# Reading an inner spacer from stack capacitances

A static memory cell uses nanosheets of width $W=$ 12 nm and thickness $t=$ 5 nm. Each of the $N$ sheets in a stack has one gate slab of metal height $T_g=$ 6 nm and width $W$. On each side, the slab faces the epitaxy through an inner spacer of length $L_s$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed $\varepsilon_r=$ 5.

The values below were made for this exercise, in the form a field calculation would yield. They give the gate-to-epitaxy capacitance $C_N$ of one side as the length $y_N=C_N/\varepsilon_0$, rounded to whole nanometres.

| $N$ | $y_N$ (nm) |
|---|---|
| 2 | 190 |
| 3 | 260 |
| 4 | 334 |
| 5 | 404 |

Their errors, rounding included, are taken as independent, with zero mean and standard deviation $\sigma=$ 1 nm. **Find $L_s$ and the inner-spacer capacitance per effective width.**

## 1. Build the model

Treat each slab and the epitaxy as parallel plates with a uniform field between them. All slabs share one potential, and so does the epitaxy.

**Pause and predict:** how does the inner-spacer capacitance grow with $N$, and what happens when you divide by the effective width?

One slab contributes $\varepsilon T_gW/L_s$. The slabs are in parallel, so the total is $N\varepsilon T_gW/L_s$. Define the effective width as the summed perimeter of the sheets, $2N(W+t)$. Then

$$c=\frac{N\varepsilon T_gW/L_s}{2N(W+t)}=\frac{\varepsilon T_gW}{2L_s(W+t)} .$$

The number of sheets cancels.

The calculated $C_N$ may also hold a part that doesn't depend on $N$. Call it $\varepsilon_0y_0$. The model for the data is a straight line:

$$y_N=y_0+gN,\qquad g=\frac{\varepsilon_rT_gW}{L_s}.$$

## 2. Extract the slope

**Pause and predict:** suppose you ignored $y_0$ and used $y_2/2$ for $g$. If $y_0>0$, would the spacer seem too long or too short?

Too short: $y_2/2$ contains $g+y_0/2$, and $L_s$ varies as $1/g$. Fit both parameters instead, by minimising $\sum_N(y_N-y_0-gN)^2$.

Setting the derivative with respect to $y_0$ to zero gives $\hat y_0=\bar y-\hat g\bar N$, where bars denote means over the four stacks. Insert this and set the derivative with respect to $g$ to zero:

$$\hat g=\frac{\sum_N(N-\bar N)y_N}{S},\qquad S=\sum_N(N-\bar N)^2 .$$

The term in $\bar y$ has dropped out because $\sum_N(N-\bar N)=0$. Here $\bar N=7/2$ and $S=5$, so

- $\hat g=$ 71.6 nm
- $\hat y_0=$ 46.4 nm

The spacer length follows from $\hat L_s=\varepsilon_rT_gW/\hat g$, which gives 5.03 nm. The shortcut $y_2/2$ would have given 3.79 nm.

The fitted line meets the vertical axis at $\hat y_0=$ 46.4 nm, whereas the steeper shortcut line starts at the origin. Both are drawn against the number of sheets $N$, together with the four data values. The shortcut matches the value at $N=2$ but runs above the other three, while the fitted line follows all four closely.

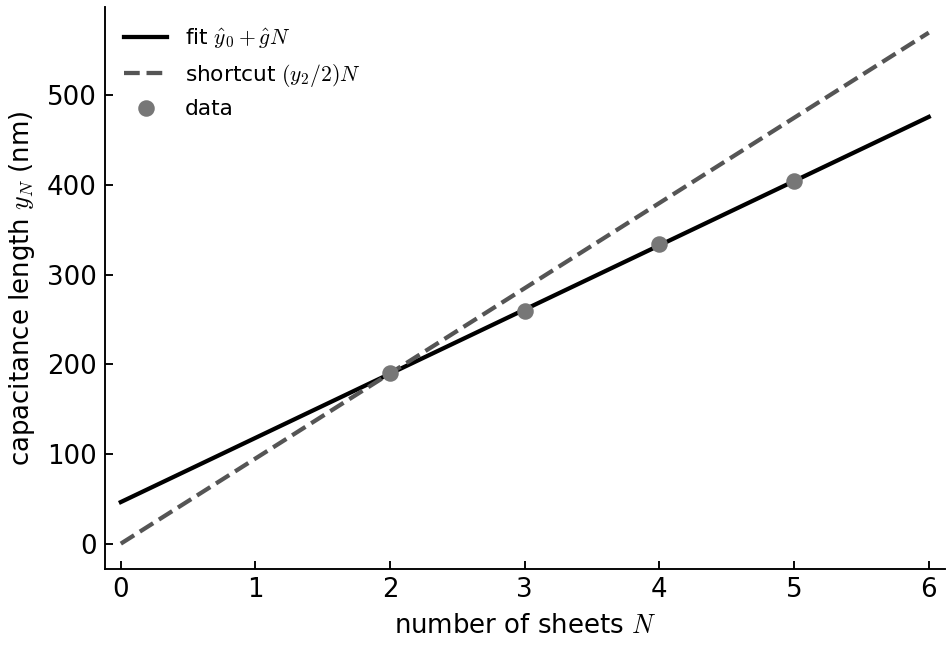

## 3. Find the capacitance per width

**Pause and predict:** do you need $\varepsilon_r$ to obtain $c$ from the fitted slope?

No. Substituting $g$ into the result of step 1 gives

$$\hat c=\frac{\varepsilon_0\hat g}{2(W+t)},$$

or 1.86 × 10⁻¹¹ F/m for one side. The data fix the ratio $\varepsilon_r/L_s$, and $c$ contains the same ratio.

## 4. Carry the errors through

Let $\delta_N$ be the error of $y_N$. Since $\hat g$ is linear in the data,

$$\delta\hat g=\frac1S\sum_N(N-\bar N)\delta_N .$$

**Pause and predict:** what is the variance of $\hat g$?

The errors are independent, so their squared weights add:

$$\sigma_g^2=\frac{\sigma^2}{S^2}\sum_N(N-\bar N)^2=\frac{\sigma^2}{S}.$$

The covariance of $\bar y$ and $\hat g$ is proportional to $\sum_N(N-\bar N)=0$. With four data points, the intercept therefore has

$$\sigma_{y_0}^2=\sigma^2\left(\frac14+\frac{\bar N^2}{S}\right).$$

These give $\sigma_g=$ 0.45 nm and $\sigma_{y_0}=$ 1.6 nm.

Now give $\varepsilon_r$ an assumed relative standard uncertainty $u_\varepsilon=$ 4 %, independent of the data errors, and treat $T_g$, $W$ and $t$ as exact. To first order,

$$\frac{\delta L_s}{L_s}=\frac{\delta\varepsilon_r}{\varepsilon_r}-\frac{\delta g}{g},\qquad \frac{\delta c}{c}=\frac{\delta g}{g}.$$

Hence

$$\frac{\sigma_L}{L_s}=\sqrt{u_\varepsilon^2+\left(\frac{\sigma_g}{g}\right)^2},\qquad \frac{\sigma_c}{c}=\frac{\sigma_g}{g}.$$

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| $L_s$ (nm) | 5.03 | 0.20 |
| $y_0$ (nm) | 46.4 | 1.6 |
| $c$ (F/m) | 1.86 × 10⁻¹¹ | 1.2 × 10⁻¹³ |

**Last check:** which would sharpen $L_s$ more, removing the data errors or removing the uncertainty in $\varepsilon_r$?

The relative error from the data is 0.62 %, smaller than $u_\varepsilon$. Removing the uncertainty in $\varepsilon_r$ therefore sharpens $L_s$ more, but it leaves $c$ and its uncertainty unchanged.